## Weak-coupling thermostat: limits and scaling of the configurational ensemble

### Premises and dimensionless groups

Consider $N$ atoms of equal mass $m$ with $N_f$ momentum components, potential energy $U(q)$ and kinetic energy $K$. The weak-coupling equations are

$$\dot q=\frac{p}{m},\qquad \dot p=-\nabla U+\zeta p,\qquad \zeta=\frac{1}{2\tau}\left(\frac{K_0}{K}-1\right),\qquad K_0=\frac{N_f}{2\beta},$$

with $\beta=1/k_BT$ and coupling time $\tau$. They give

$$\dot K=-\dot U-\frac{K-K_0}{\tau}.$$

In a stationary run $\langle K\rangle=K_0$. Write $\delta K=K-K_0$, $\delta U=U-\langle U\rangle$, $\sigma^2=\langle\delta U^2\rangle$, and define the compensation coefficient

$$\alpha=-\frac{\langle\delta K\,\delta U\rangle}{\sigma^2}.$$

Let $\sigma_0^2$ be the canonical variance of $U$. The static groups are $\alpha$, $N_f$ and

$$c=\frac{2\beta^2\sigma_0^2}{N_f}.$$

Since the configurational heat capacity is $k_B\beta^2\sigma_0^2$ and the kinetic one is $N_fk_B/2$, $c$ is their ratio. The dynamic group is $\tau$ divided by a correlation time of $U$.

### Configurational density

Multiply the stationary continuity equation in phase space by $p$ and integrate over momenta. Three premises close the result:

1. At fixed $q$ the momenta are isotropic, $\langle p_ip_j\rangle_q/m=(2\bar K/N_f)\,\delta_{ij}$.
2. The mean kinetic energy at fixed $q$ is $\bar K=K_0-\alpha\,\delta U$.
3. The mean friction force $\langle\zeta p\rangle_q$ is of order $1/N_f$ relative to $\nabla U$ and is dropped.

The configurational density $\rho$ then obeys

$$\nabla\!\left(\frac{2\bar K}{N_f}\rho\right)=-\rho\,\nabla U
\quad\Rightarrow\quad
\frac{d\ln\rho}{dU}=-\frac{N_f/2-\alpha}{\bar K}
\quad\Rightarrow\quad
\rho\propto\bar K^{\,N_f/(2\alpha)-1}.$$

With $x=\beta\,\delta U$ and $\epsilon=2\alpha/N_f$, expansion gives

$$\ln\rho=\text{const}-(1-\epsilon)\left(x+\frac{\epsilon x^2}{2}+\frac{\epsilon^2x^3}{3}+\dots\right).$$

For $x$ of order $\sqrt{N_f}$, the quadratic term is of order one, while $\epsilon x$ and $\epsilon^2x^3$ are of order $N_f^{-1/2}$. The leading form is Morishita's density,

$$\rho\propto\exp\!\left[-\beta U-\frac{\alpha\beta^2\,\delta U^2}{N_f}\right].$$

At $\alpha\to0$ it is canonical. At $\alpha=1$ it is the same expansion of the microcanonical density $(E-U)^{N_f/2-1}$, with $E=K_0+\langle U\rangle$.

### Small and large $\alpha c$

If the canonical distribution of $U$ is Gaussian about the same mean, the extra factor adds to the inverse variance:

$$\frac1{\sigma^2}=\frac1{\sigma_0^2}+\frac{2\alpha\beta^2}{N_f},\qquad
\frac{\sigma^2}{\sigma_0^2}=\frac1{1+\alpha c}.$$

- For $\alpha c\ll1$, $\sigma^2\simeq\sigma_0^2(1-\alpha c)$.
- For $\alpha c\gg1$, $\sigma^2\simeq\dfrac{N_f}{2\alpha\beta^2}\left(1-\dfrac1{\alpha c}\right)$, whose leading term does not contain $\sigma_0$.
- The crossover is at $\alpha=1/c$. It lies within $0\le\alpha\le1$ if $c\ge1$.

**Finite size.** For a harmonic potential in $N_f$ coordinates, $\sigma_0^2=N_f/(2\beta^2)$ and $c=1$. The density of potential energy is proportional to $U^{N_f/2-1}\bar K^{N_f/(2\alpha)-1}$, a beta distribution, with variance

$$\sigma^2=\frac{\sigma_0^2}{1+\alpha+2\alpha/N_f}.$$

At $\alpha=1$, reached for $\tau\to\infty$ where the friction vanishes, the Gaussian value $\sigma_0^2/2$ is thus reduced by the factor $1/(1+1/N_f)$.

### Small and large $\tau$

Let $H=K+U$. Then $\tau\,\delta\dot H=-\delta K=\delta U-\delta H$, so $\delta H$ is an exponentially weighted average of past $\delta U$. With the normalised autocorrelation $C(s)$ of $U$ in the run,

$$\alpha=1-\int_0^\infty\frac{ds}{\tau}\,e^{-s/\tau}C(s).$$

For fixed $C$, smooth at $s=0$ and with a finite integral $\tau_c=\int_0^\infty C\,ds$, the limits are

$$\alpha\simeq-C''(0)\,\tau^2\quad(\tau\to0),\qquad
\alpha\simeq1-\frac{\tau_c}{\tau}\quad(\tau\to\infty).$$

Stationarity of $\langle\delta H^2\rangle$ requires $\langle\delta K\,\delta H\rangle=0$, hence

$$\langle\delta K^2\rangle=\alpha\sigma^2,\qquad
\langle\delta H^2\rangle=(1-\alpha)\sigma^2,\qquad
\langle(\delta K+\alpha\,\delta U)^2\rangle=\alpha(1-\alpha)\sigma^2.$$

For $0<\alpha<1$ the relation $\delta K=-\alpha\,\delta U$ therefore holds as a conditional mean, not at each instant. The first identity also removes $\alpha$ from the Gaussian variance law:

$$\sigma_0^2=\frac{\sigma^2}{1-2\beta^2\langle\delta K^2\rangle/N_f}.$$

The canonical variance follows from the two variances measured in one run.

### A 55-atom nickel island

Take a model island of 55 nickel atoms on a rigid gate oxide at 900 K. The static oxide potential breaks translational and rotational symmetry, so $N_f=3N=$ 165. The melting range is modelled by two equally weighted basins, solid-like and liquid-like. Each is harmonic with Gaussian width $s=k_BT\sqrt{N_f/2}=$ 0.704 eV, and their mean potential energies differ by an assumed $\Delta=$ 1.7 eV.

Put $d=\Delta/(2s)$, so that $\sigma_0^2=s^2(1+d^2)$ and $c=1+d^2=$ 2.46. Multiplying both Gaussians by Morishita's factor divides their variances and their centres by $1+\alpha$:

$$\sigma^2=s^2\left[\frac{1}{1+\alpha}+\frac{d^2}{(1+\alpha)^2}\right].$$

To first order this is $\sigma^2\simeq s^2[1+d^2-\alpha(1+2d^2)]$. The Gaussian law with the same $\sigma_0$ would have the slope $-s^2(1+d^2)^2$, steeper by $s^2d^4$. The inverse-variance law therefore does not carry over to two basins, although the density does under its premises.

| $\alpha$ | $\sigma$, one basin (eV) | $\sigma$, two basins (eV) | $\sigma$, Gaussian law with $c=1+d^2$ (eV) |
|---|---|---|---|
| 0 | 0.704 | 1.10 | 1.10 |
| 1/2 | 0.575 | 0.807 | 0.740 |
| 1 | 0.498 | 0.655 | 0.594 |

The Gaussian law places its crossover at $\alpha=1/c=$ 0.407. The two-basin distribution has another crossover, in shape. With $y=\delta U/s$ it is proportional to $e^{-(1+\alpha)y^2/2}\cosh(d\,y)$, and the curvature of its logarithm at $y=0$ is $d^2-1-\alpha$. Two peaks exist for $\alpha<\alpha^*$ and one for $\alpha\ge\alpha^*$, where

$$\alpha^*=d^2-1.$$

Here $\alpha^*=$ 0.456: the canonical distribution has two peaks and the one at $\alpha=1$ has a single peak.

**Coupling times.** Two channels of potential-energy fluctuation set the time scales.

- *Vibration.* The model assigns the vibrations one assumed frequency, $k_B\theta/\hbar$, with the Debye temperature $\theta=$ 450 K of fcc nickel (compiled value, Wikipedia). The potential energy of a harmonic mode oscillates at twice the mode frequency, so $C=\cos\Omega s$ with $\Omega=2k_B\theta/\hbar$, and $\alpha_v=\Omega^2\tau^2/(1+\Omega^2\tau^2)$. This equals 1/2 at $\tau=1/\Omega=$ 8.49 fs.
- *Basin change.* With the assumed form $C=(1+s/\tau_s)e^{-s/\tau_s}$, where $s$ is again the time lag, and an assumed $\tau_s=$ 20 ps, $\alpha_s=\tau^2/(\tau+\tau_s)^2$. This equals 1/2 at $\tau=(1+\sqrt2)\tau_s=$ 48.3 ps.

At $\tau=$ 1 ps, between these times, $1-\alpha_v=$ 7.2 × 10⁻⁵ and $\alpha_s=$ 0.0023. Vibrations exchange energy with $K$ almost as at constant total energy, while basin changes are almost fully thermostatted. One coefficient cannot describe both channels, so premise 2 fails in this window. The tabulated values at $\alpha=0$ and $\alpha=1$ belong to $\tau\ll1/\Omega$ and $\tau\gg\tau_s$, where both channels share the same limit; the row at $\alpha=1/2$ describes the one-coefficient density and not a particular $\tau$ of this two-channel model.

At which coupling times can one coefficient describe both channels? The plot shows $\alpha_v$ and $\alpha_s$ against $\tau$ at fixed $\theta=$ 450 K and $\tau_s=$ 20 ps, with vertical lines where each coefficient equals 1/2. The curves come together only at the two ends, near 0 for short $\tau$ and near 1 for long $\tau$; in the wide window between the lines, $\alpha_v$ has already risen while $\alpha_s$ still lags behind.

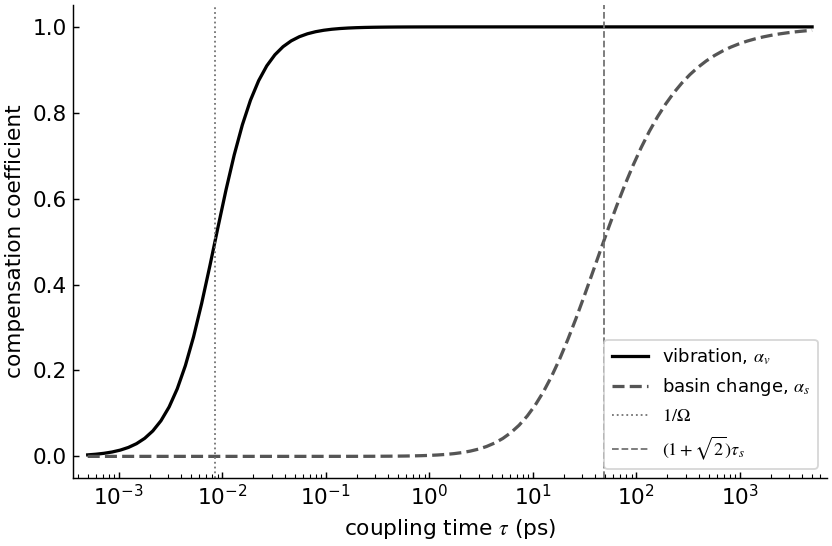

